# Finding the ligand threshold of a metal-oxide cluster from its dose curve

## The problem

A model resist consists of Hf₄ clusters, each carrying $n=12$ equivalent carboxylate ligands. Three premises define its response to exposure.

1. Every cluster receives the same dose $D$, an energy per unit area.
2. A dose increment $dD$ removes each attached ligand with probability $k\,dD$, independently of the other ligands. The coefficient $k$ is constant, and a lost ligand does not return.
3. A cluster counts as switched once it has lost at least $m$ ligands. The integer $m$, with $1\le m\le n$, is the same for all clusters.

The table gives the switched fraction $f_i$ at five doses. The readings were made for this exercise, contain scatter, and are rounded to three decimals.

| Reading $i$ | $D_i$ (mJ/cm²) | $f_i$ |
|---|---|---|
| 1 | 6 | 0.023 |
| 2 | 12 | 0.150 |
| 3 | 20 | 0.455 |
| 4 | 30 | 0.749 |
| 5 | 45 | 0.950 |

Each fraction has a standard uncertainty $\sigma_f$ of 0.003, rounding included. Each dose has a relative standard uncertainty $\sigma_D$ of 1.0 %. The calibration of the dose scale adds a relative uncertainty $\sigma_c$ of 5.0 %, common to all five doses. All these errors are independent and have zero mean, and we propagate them to first order.

The task is to find $m$ and $k$, with the uncertainty of $k$.

## The forward model

The probability $q$ that a given ligand is still attached obeys $dq/dD=-kq$ with $q(0)=1$. In terms of the reduced dose $u=kD$, the probability of loss is therefore $x=1-e^{-u}$. Independence makes the number of lost ligands binomial, so the switched fraction is

$$
P_m(u)=\sum_{j=m}^{n}\binom{n}{j}x^j(1-x)^{n-j}. \tag{1}
$$

Define $T_j=j\binom{n}{j}x^{j-1}(1-x)^{n-j}$, with $T_{n+1}=0$. Because $(n-j)\binom{n}{j}=(j+1)\binom{n}{j+1}$, the $x$-derivative of the $j$th term in (1) is $T_j-T_{j+1}$. The sum of these differences collapses to $T_m$. Multiplication by $dx/du=e^{-u}$ gives

$$
P_m'(u)=m\binom{n}{m}\left(1-e^{-u}\right)^{m-1}e^{-(n-m+1)u}. \tag{2}
$$

This is positive for $u>0$, and $P_m$ rises from 0 to 1. For a given $m$, each reading between 0 and 1 thus determines one reduced dose.

## What the low-dose slope reveals

Integrating (2) from zero gives

$$
P_m(u)=m\binom{n}{m}\int_0^u v^{m-1}g(v)\,dv,\qquad
g(v)=\left(\frac{1-e^{-v}}{v}\right)^{m-1}e^{-(n-m+1)v}.
$$

Inserting $g(v)=1-\tfrac12(2n-m+1)v+O(v^2)$ yields the low-dose law

$$
P_m=\binom{n}{m}(kD)^m\left[1-\frac{m(2n-m+1)}{2(m+1)}\,kD+O\!\left((kD)^2\right)\right]. \tag{3}
$$

The same integral supplies bounds at finite dose. The factor $(1-e^{-v})/v=\int_0^1e^{-vt}\,dt$ decreases with $v$, so $g$ is strictly decreasing. Hence $g(u)<g(v)<1$ for $0<v<u$, and $P_m$ lies between $\binom{n}{m}u^mg(u)$ and $\binom{n}{m}u^m$. Since $uP_m'=m\binom{n}{m}u^mg(u)$, it follows for $u>0$ that

$$
P_m<\binom{n}{m}(kD)^m,\qquad \frac{d\ln P_m}{d\ln D}<m. \tag{4}
$$

The slope between two points of a double-logarithmic plot is an average of the local slope, so it is a lower bound on $m$. For the two lowest doses, the slope and its variance are

$$
s=\frac{\ln(f_2/f_1)}{\ln(D_2/D_1)},\qquad
\sigma_s^2=\frac{\sigma_f^2\left(f_1^{-2}+f_2^{-2}\right)+2s^2\sigma_D^2}{\ln^2(D_2/D_1)}.
$$

The variance follows by differentiating $s$ with respect to the two fractions and the two logarithmic doses and adding the contributions in quadrature. The data give $s$ = 2.71 ± 0.20. This exceeds 2 by more than three standard uncertainties and indicates $m\ge3$, but (4) supplies no upper bound.

## Inverting a reading

For a trial value of $m$, solve the full expression (1) for each reading:

$$
P_m(u_i)=f_i,\qquad k_i=\frac{u_i}{D_i}. \tag{5}
$$

An error $\delta f_i$ shifts the root according to $\delta f_i=w_i\,\delta\ln u_i$, where $w_i=u_iP_m'(u_i)$ is the slope of the curve against logarithmic dose. Including the dose error gives

$$
\delta\ln k_i=\frac{\delta f_i}{w_i}-\delta\ln D_i .
$$

Apart from the common calibration, the relative uncertainty $\sigma_i$ of $k_i$ therefore satisfies

$$
\sigma_i^2=\frac{\sigma_f^2}{w_i^2}+\sigma_D^2. \tag{6}
$$

By (2), $uP_m'(u)$ tends to zero both as $u\to0$ and as $u\to\infty$. A fixed error in the fraction is thus strongly amplified at either end of the curve.

## The threshold

With the correct $m$, error-free readings would all return the same $k$. For readings 2 and 5 this requires $u_5/u_2=D_5/D_2$, a condition that contains neither $k$ nor the calibration of the dose scale. The mismatch, in units of its standard uncertainty, is

$$
z=\frac{\ln(u_5/u_2)-\ln(D_5/D_2)}{\sqrt{\sigma_2^2+\sigma_5^2}}. \tag{7}
$$

For the correct $m$, $z$ has zero mean and unit variance to first order. The dose ratio is 3.75. Evaluating (5) to (7) for each of the twelve possible thresholds gives the following table.

| $m$ | $u_5/u_2$ | $z$ | $m$ | $u_5/u_2$ | $z$ |
|---|---|---|---|---|---|
| 1 | 18.43 | 48.6 | 7 | 2.79 | -16.3 |
| 2 | 6.95 | 25.3 | 8 | 2.65 | -19.6 |
| 3 | 4.75 | 10.9 | 9 | 2.55 | -21.9 |
| 4 | 3.83 | 1.0 | 10 | 2.51 | -22.8 |
| 5 | 3.32 | -6.3 | 11 | 2.55 | -21.7 |
| 6 | 3.01 | -12.0 | 12 | 2.84 | -14.8 |

The value $m=4$ meets the condition within two standard uncertainties, and every other value misses it by more than five. The data therefore select **$m=4$**. Rounding the low-dose slope to the nearest integer would have given 3.

## The loss coefficient

With $m=4$ fixed, all five readings estimate $k$. Put $y_i=\ln(k_i/k_0)$, where $k_0$ is an arbitrary reference value, and minimise $\chi^2(y)=\sum_i(y_i-y)^2/\sigma_i^2$. The minimum lies at

$$
\bar y=\frac1S\sum_i\frac{y_i}{\sigma_i^2},\qquad S=\sum_i\frac1{\sigma_i^2},\qquad k=k_0e^{\bar y}. \tag{8}
$$

Errors in the weights multiply the residuals $y_i-\bar y$ and so enter at second order. The variance of $\bar y$ is then $S^{-2}\sum_i\sigma_i^{-4}\sigma_i^2=1/S$.

| $i$ | $u_i$ | $w_i$ | $k_i$ (cm²/mJ) | $\sigma_i$ (%) | Fitted $P_4(kD_i)$ |
|---|---|---|---|---|---|
| 1 | 0.102 | 0.073 | 0.0170 | 4.2 | 0.021 |
| 2 | 0.196 | 0.374 | 0.0163 | 1.3 | 0.154 |
| 3 | 0.333 | 0.748 | 0.0166 | 1.1 | 0.449 |
| 4 | 0.492 | 0.683 | 0.0164 | 1.1 | 0.754 |
| 5 | 0.749 | 0.256 | 0.0167 | 1.5 | 0.948 |

The minimum of $\chi^2$ is 2.6, below its expectation of 4 for five readings and one fitted continuous parameter. A single $k$ thus describes the readings within their stated errors.

The switched fraction $P_m(kD)$ for $n=12$ is plotted against dose together with the five readings, which all follow the curve for $m=4$ and $k$ = 0.0165 cm²/mJ. The curves for the neighbouring thresholds each have $k$ chosen so that they pass through reading 2 at 12 mJ/cm². The curve for $m=3$ then rises too slowly and passes below the three readings at higher dose, while that for $m=5$ rises too steeply and passes above them.

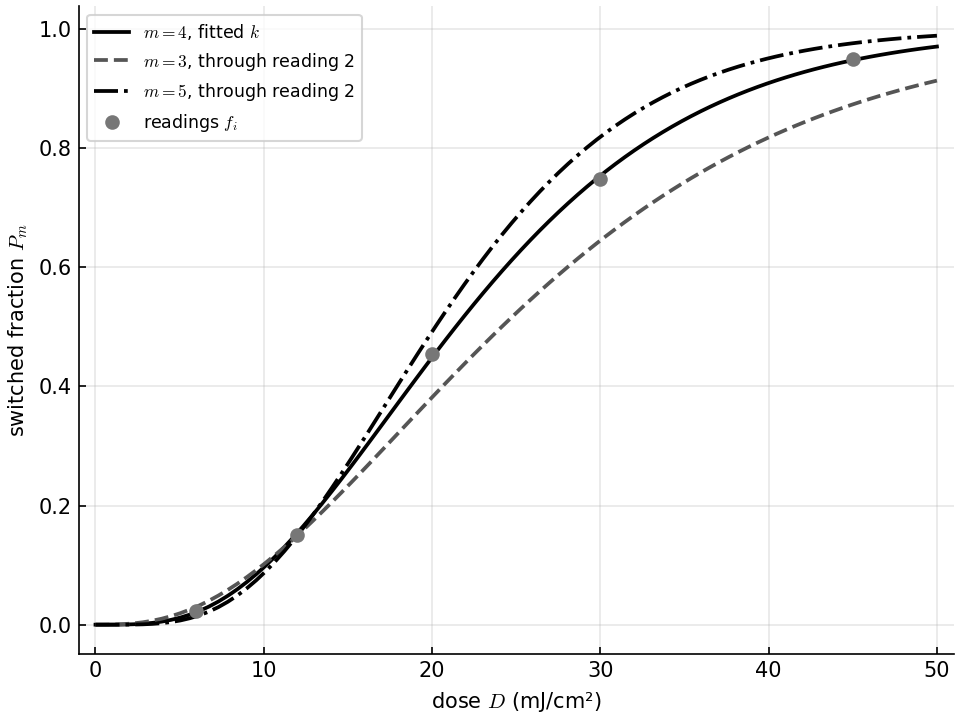

Reading 1 has the largest $\sigma_i$ and provides a check of the linearisation. Solving (5) at $f_1\pm\sigma_f$ gives two values of $\ln u_1$ whose half-difference is 0.0412, against 0.0410 from $\sigma_f/w_1$.

A calibration error multiplies every $k_i$ by the same factor. It leaves $z$ and the minimum of $\chi^2$ unchanged, but passes into $k$ without being reduced by averaging:

$$
\left(\frac{\sigma_k}{k}\right)^2=\frac1S+\sigma_c^2. \tag{9}
$$

The independent errors contribute $S^{-1/2}$ = 0.60 %, and the total is 5.04 %, so the calibration dominates. The loss coefficient of the model resist is

**$k$ = (0.0165 ± 0.0008) cm²/mJ.**

## Consequences

Half of the clusters have switched when $P_4(u)=1/2$, which occurs at $u_{1/2}$ = 0.353. At this point 29.8 % of all ligands have been lost. The integers $n$ and $m$ fix $u_{1/2}$, so the dose $D_{1/2}=u_{1/2}/k$ has the same relative uncertainty as $k$. Its value is (21.4 ± 1.1) mJ/cm².

For the inferred threshold, (3) becomes

$$
P_4=\binom{12}{4}(kD)^4\left[1-\tfrac{42}{5}\,kD+O\!\left((kD)^2\right)\right].
$$

Applying the leading term alone to reading 1 gives the estimate $k_{\rm low}=\left[f_1/\binom{12}{4}\right]^{1/4}/D_1$, which by (4) must lie below $k_1$. Its value is 0.0138 cm²/mJ, or 17 % below the fitted $k$. The calibration cancels in this comparison, and the remaining relative uncertainty of $k_{\rm low}$ is $\sqrt{(\sigma_f/4f_1)^2+\sigma_D^2}$ = 3.4 %. Even with just 2.3 % of the clusters switched, the pure power law therefore underestimates $k$ by more than four times its own propagated uncertainty.